# How does a minienvironment's overpressure divide across an intermediate robot enclosure?

**Question.** My minienvironment has a wafer-handling core, and its fan control holds that core at 12 Pa above the cleanroom. Next to it sits a robot enclosure. Air leaks from the core into the enclosure through gaps with a total area of 60 cm², and from the enclosure into the room through a door seam of 60 cm² and a cable cutout of 30 cm². The enclosure has no fan of its own yet.

I want the enclosure to stay at least 5 Pa above the room. My first guess was that the pressure divides in proportion to the areas, $p = PA_1/(A_1+A_2)$. Is that right? And what changes if I later exhaust 0.004 m³/s from the enclosure to carry off particles from the robot drive?

---

## Answer

The areas enter squared. With the core at gauge pressure $P$, an area $A_1$ from core to enclosure and an area $A_2$ from enclosure to room, the enclosure settles at

$$p=P\,\frac{A_1^2}{A_1^2+A_2^2}.$$

The six problems below build this up and then apply it to your enclosure.

**Conventions and premises.** All pressures are gauge pressures relative to the room, so the room is at zero. The flow is steady and the air has the same constant density $\rho$ everywhere. Each space has one uniform pressure, with no contribution from height differences. Air approaches each opening from rest, so a jet entering the enclosure loses its motion there before the air reaches the next opening. All openings share one discharge coefficient $C$, which does not depend on the pressure drop. For numbers I use the assumed values $\rho=$ 1.2 kg/m³ and $C=$ 0.6.

---

### Problem 1: One opening

Air passes through an opening of area $A$ from a space at pressure $p_a$ to a space at a lower pressure $p_b$.

(a) Find the volume flow $Q$.

(b) Evaluate the flow from your core through $A_1$ if the enclosure were at room pressure.

**Solution.** (a) Follow a streamline from the resting air upstream to the section of the jet where the pressure has fallen to $p_b$. Without friction, Euler's equation along the streamline is

$$\rho\,u\,du=-dp .$$

Integrating from speed zero at $p_a$ to speed $u$ at $p_b$ gives

$$\frac{\rho u^2}{2}=p_a-p_b,\qquad u=\sqrt{\frac{2(p_a-p_b)}{\rho}} .$$

The discharge coefficient is defined as the ratio of the actual volume flow to $Au$. It accounts for the contraction of the jet and for friction in the opening. Therefore

$$Q=CA\sqrt{\frac{2(p_a-p_b)}{\rho}} .$$

The flow is proportional to the area, but to the square root of the pressure drop. Doubling the flow through a given opening takes four times the drop.

(b) The drop is then the full core pressure $P$. The frictionless speed is

$$u_0=\sqrt{\frac{2P}{\rho}},$$

which is 4.47 m/s. The flow $CA_1u_0$ is 0.0161 m³/s. This number returns in Problem 5 as a limit on the exhaust.

---

### Problem 2: The pressure between two openings

The enclosure receives air from the core through $A_1$ and loses it to the room through $A_2$. There is no other flow into or out of it.

(a) Find $p$.

(b) Show that there is one such pressure and that the enclosure returns to it after a disturbance.

(c) Test the guess $p=PA_1/(A_1+A_2)$.

**Solution.** (a) In the steady state, as much air enters as leaves. By Problem 1,

$$CA_1\sqrt{\frac{2(P-p)}{\rho}}=CA_2\sqrt{\frac{2p}{\rho}} .$$

The common factors $C$ and $\sqrt{2/\rho}$ cancel. Squaring gives

$$A_1^2(P-p)=A_2^2\,p ,$$

and solving for $p$ gives

$$\boxed{\,p=P\,\frac{A_1^2}{A_1^2+A_2^2}\,}$$

Neither the density nor the common discharge coefficient appears in the result. If the two coefficients differ, they do not cancel, and the same steps give the formula with $C_1A_1$ and $C_2A_2$ in place of $A_1$ and $A_2$.

A direct leak from the core to the room does not enter this balance. It adds to the air the core's fan must supply, but at a fixed $P$ it leaves $p$ unchanged.

(b) If $p$ were above $P$, air would leave the enclosure through both openings. If $p$ were below zero, air would enter through both. A steady state therefore needs $0\le p\le P$. In that range the net inflow is proportional to

$$f(p)=A_1\sqrt{P-p}-A_2\sqrt{p}.$$

This function falls steadily from $A_1\sqrt P>0$ at $p=0$ to $-A_2\sqrt P<0$ at $p=P$, so it has one zero.

Above that zero, more air leaves than enters. At fixed volume and temperature, the loss of air lowers the pressure. Below the zero, the net inflow raises it. Both changes lead back to the steady value.

(c) The guess implies $(P-p)/p=A_2/A_1$. The ratio of inflow to outflow would then be

$$\frac{Q_{\rm in}}{Q_{\rm out}}=\frac{A_1}{A_2}\sqrt{\frac{P-p}{p}}=\sqrt{\frac{A_1}{A_2}} .$$

This equals one when the areas are equal, and for no other ratio. For unequal areas the guess violates the air balance.

---

### Problem 3: Combining openings

(a) Several gaps lie side by side in one wall. What single area replaces them?

(b) What single opening from core to room would pass the same flow as $A_1$ followed by $A_2$?

**Solution.** (a) All gaps in one wall have the same pressure drop $\Delta p$. Their flows add:

$$Q=\sum_i Ca_i\sqrt{\frac{2\Delta p}{\rho}}=C\Big(\sum_i a_i\Big)\sqrt{\frac{2\Delta p}{\rho}} .$$

Areas in the same wall therefore add directly. Your door seam and cable cutout together form $A_2=$ 90 cm².

(b) Openings in succession carry the same flow $Q$, and their pressure drops add. Solving the law of Problem 1 for each drop gives

$$P=(P-p)+p=\frac{\rho Q^2}{2C^2}\left(\frac1{A_1^2}+\frac1{A_2^2}\right).$$

A single opening $A_e$ with the same coefficient satisfies $P=\rho Q^2/(2C^2A_e^2)$. Comparison gives

$$\frac1{A_e^2}=\frac1{A_1^2}+\frac1{A_2^2},\qquad A_e=\frac{A_1A_2}{\sqrt{A_1^2+A_2^2}} .$$

The flow through the pair is $Q=CA_eu_0$. Since $1/A_e^2$ exceeds both terms on the right, $A_e$ is smaller than either opening.

The squares in the pressure formula have the same origin. At a common flow, each drop is proportional to $1/A^2$, so the smaller opening takes the larger share of $P$.

---

### Problem 4: Sizing the gaps

(a) How large may $A_2$ be if the enclosure must hold at least $p_*$, with $0<p_*<P$?

(b) How does a small relative change in the areas alter $p$?

**Solution.** (a) The pressure $p$ falls as $A_2$ grows, so the limit is reached at $p=p_*$. From $A_1^2(P-p_*)=A_2^2p_*$,

$$A_{2,\max}=A_1\sqrt{\frac{P}{p_*}-1} .$$

(b) Let $r=A_2/A_1$ and $\varphi=p/P$. Then

$$\varphi=\frac1{1+r^2},\qquad 1-\varphi=\frac{r^2}{1+r^2} .$$

Differentiating with respect to $\ln r$ gives

$$r\frac{d\varphi}{dr}=-\frac{2r^2}{(1+r^2)^2}=-2\varphi(1-\varphi).$$

For small changes, to first order,

$$\delta p=-2P\varphi(1-\varphi)\left(\frac{\delta A_2}{A_2}-\frac{\delta A_1}{A_1}\right).$$

Equal relative changes of both areas cancel, because $p$ depends on their ratio.

Writing $\varphi(1-\varphi)=\frac14-(\varphi-\frac12)^2$ shows that the response is strongest at $\varphi=\frac12$, where the areas are equal. There, the pressure changes by $P/2$ times the relative change of the ratio.

---

### Problem 5: Adding an exhaust

A fan now removes a fixed volume flow $q\ge0$ from the enclosure and discharges it elsewhere.

(a) Find $p$.

(b) At what exhaust flow does the enclosure lose its overpressure?

(c) What core pressure is needed to hold the enclosure at $p_*$?

**Solution.** (a) The inflow must now feed both the second opening and the fan:

$$CA_1\sqrt{\frac{2(P-p)}{\rho}}=CA_2\sqrt{\frac{2p}{\rho}}+q .$$

For $0\le p\le P$, write $p=P\sin^2\theta$ with $0\le\theta\le\pi/2$. Dividing by $Cu_0$ gives

$$A_1\cos\theta-A_2\sin\theta=s,\qquad s=\frac{q}{Cu_0} .$$

Here $s$ is an area. It expresses the exhaust as an equivalent opening under the full drop $P$. Define

$$S=\sqrt{A_1^2+A_2^2},\qquad \delta=\arctan\frac{A_2}{A_1},$$

so that $A_1=S\cos\delta$ and $A_2=S\sin\delta$. The left side becomes $S\cos(\theta+\delta)$. The angle $\theta+\delta$ lies between $0$ and $\pi$, where the cosine takes each value once. Hence

$$p=P\sin^2\!\left(\arccos\frac{s}{S}-\delta\right),\qquad 0\le s\le A_1 .$$

For $s=0$ the bracket is $\pi/2-\delta$, and $p=P\cos^2\delta=PA_1^2/(A_1^2+A_2^2)$. The result of Problem 2 is recovered.

(b) Setting $p=0$ in the balance gives

$$q_0=CA_1\sqrt{\frac{2P}{\rho}} ,$$

which is the flow evaluated in Problem 1. For $q>q_0$, no pressure $p\ge0$ can satisfy the balance, because the inflow from the core is then at most $q_0$. The enclosure falls below room pressure and draws in room air through $A_2$. The area $A_2$ does not affect this limit, since no air passes through it at $p=0$.

(c) Put $p=p_*$ in the balance, isolate the root that contains $P$, and square:

$$P=p_*+\left(\frac{A_2}{A_1}\sqrt{p_*}+\frac{q}{CA_1}\sqrt{\frac{\rho}{2}}\right)^2 .$$

---

### Problem 6: Your minienvironment and robot enclosure

Use the data in the question, and allow each total area to be off by up to 5 %.

(a) Does the enclosure meet its requirement now?

(b) If not, what should be sealed?

(c) What does the planned exhaust do, and what core pressure compensates for it?

**Solution.** (a) With $A_1=$ 60 cm² and $A_2=$ 90 cm², the boxed formula gives

$p=$ 3.69 Pa.

This is below the required 5 Pa. The guess with unsquared areas would have given 4.80 Pa, too high for this pair of areas. The flow through the enclosure is $Q=CA_eu_0=$ 0.0134 m³/s.

(b) Problem 4 limits the outer openings to 71.0 cm² in total. The door seam takes 60 cm² of this, which leaves 11.0 cm² for the cutout.

How large can the outer openings become before the enclosure pressure drops below the requirement? The plot shows $p$ against $A_2$ without an exhaust, with the core held at 12 Pa and $A_1$ at 60 cm², for both the boxed formula and the guess with unsquared areas. The boxed formula reaches the required 5 Pa at 71.0 cm², whereas the guess would allow 84 cm².

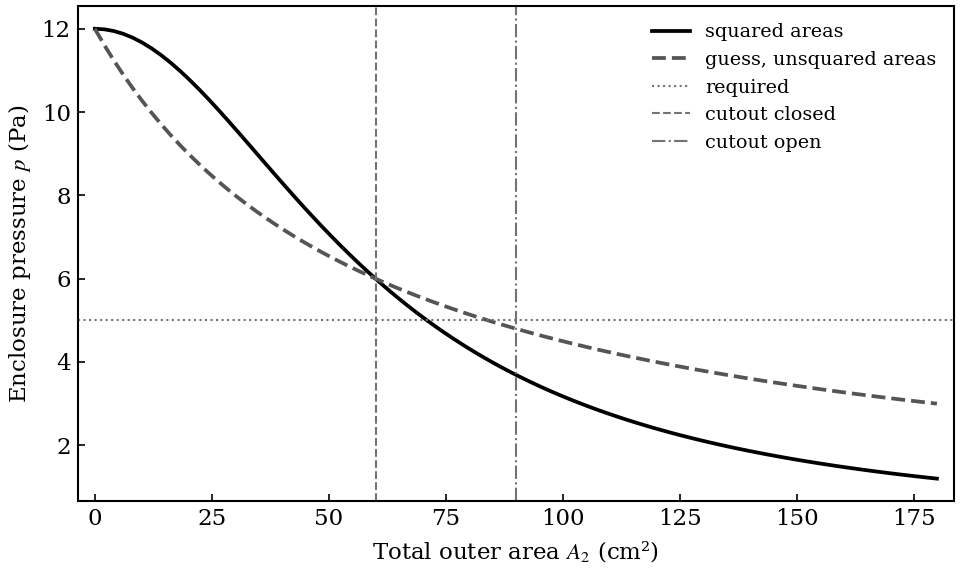

Suppose you close the cutout completely. The outer area then equals the inner area, and the formula gives $p=P/2$, or 6 Pa.

The least favourable error makes $A_1$ smaller and $A_2$ larger by 5 % each. The full formula then gives 5.40 Pa, still above the requirement. The first-order rule of Problem 4 gives 5.40 Pa for the same case. Without an exhaust, closing the cutout is sufficient within the stated area errors.

(c) Keep the cutout closed and remove 0.004 m³/s. This is below the reversal limit of 0.0161 m³/s, so the enclosure stays above room pressure. However, Problem 5 gives

$p=$ 3.92 Pa,

which again misses the requirement.

To compensate, use the formula for the required core pressure. It increases with $A_2$ and decreases with $A_1$, so the least favourable areas are again the smaller $A_1$ and the larger $A_2$. They require a core pressure of 16.4 Pa. A setting of 17 Pa covers this. With the nominal areas the enclosure then stands at 6.02 Pa, and with the least favourable areas at 5.22 Pa.

| Configuration | Core (Pa) | Exhaust (m³/s) | Enclosure (Pa) |
|---|---:|---:|---:|
| Cutout open | 12 | 0 | 3.69 |
| Cutout closed | 12 | 0 | 6 |
| Cutout closed, exhaust on | 12 | 0.004 | 3.92 |
| Cutout closed, exhaust on, core raised | 17 | 0.004 | 6.02 |

At the raised setting, the core must supply 0.0154 m³/s to the enclosure with the nominal areas, in addition to any air it leaks directly to the room.

So, under the stated premises, **close the cable cutout now, and raise the core to 17 Pa when you add the exhaust**.